Hi Nomvula,

For the chance of ending in the upper state with $c=0.010$ hartree and $v=0.004$ a.u., use the grey line in panel (c). Please don't use the black markers or panel (b): those passage runs need redoing.

The model has two states whose energies would cross as straight lines, $\pm kq$. A coupling $c$ keeps them apart, with a smallest gap of $2c$. The nuclei pass at constant speed $v$, starting in the lower state.

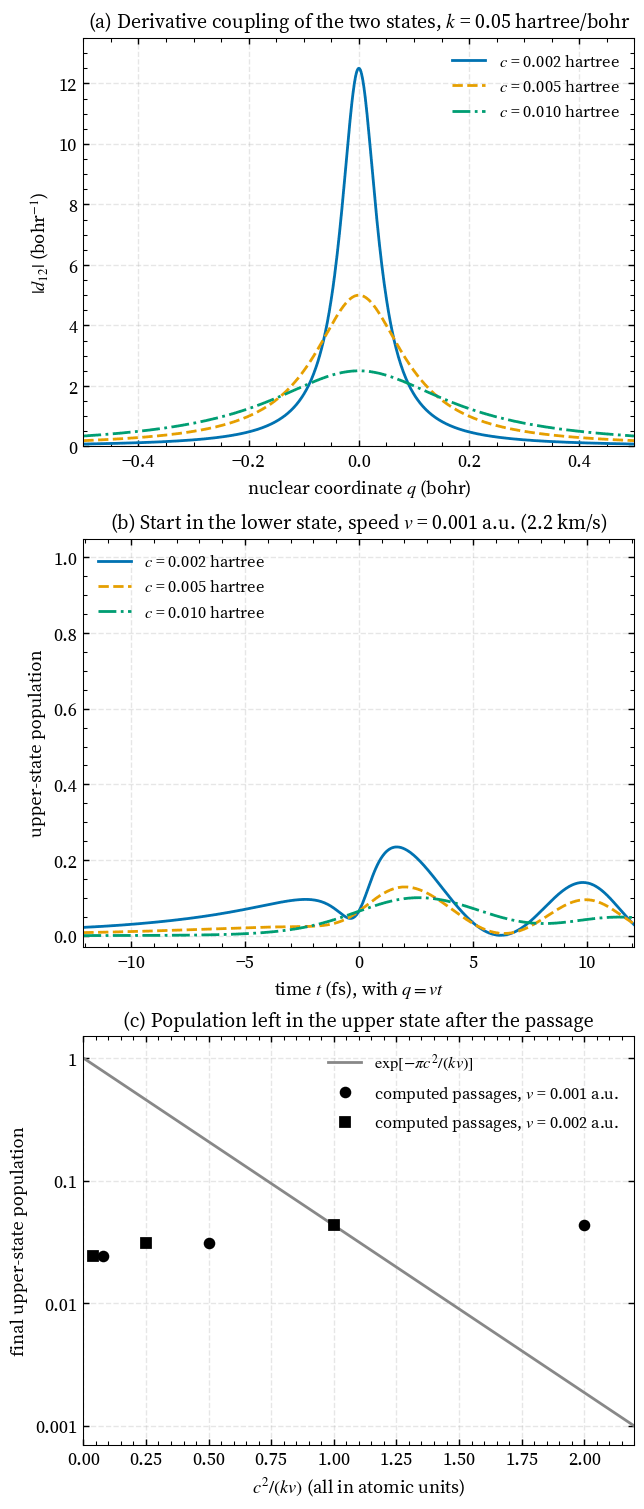

Panel (a) shows where the scaling comes from. Follow the orange curve down to half its peak height: you are about 0.1 bohr from the centre, which is $c/k$. Crossing that distance takes a time $c/(kv)$. Multiply by the gap $2c$ and you get $2c^2/(kv)$, twice the quantity on the horizontal axis of (c). A wide gap crossed slowly gives the state time to adjust and stay low.

For your case, in atomic units,

$$\frac{c^2}{kv}=\frac{0.010^2}{0.05\times0.004}=0.50.$$

Go up from 0.50 to the grey line; that height is your number. If you halve the speed, the horizontal value doubles and the chance is squared, to about 0.04. If you double $c$ instead, you need four times the speed to keep the chance unchanged.

Why not the markers? Each square has a circle at twice its horizontal value: same $c$, half the speed. The two sit at equal height, as if speed didn't matter. They also stay low at the left edge, where the coupling is too weak to turn the state during the passage. There the system should stay on its original straight line, which becomes the upper level after the crossing, so the population must approach 1. The grey line does that. It is the Landau–Zener law, exact for this model when the passage starts and ends far from the crossing. The one square lying on it doesn't rescue the set.

Best,
Mateo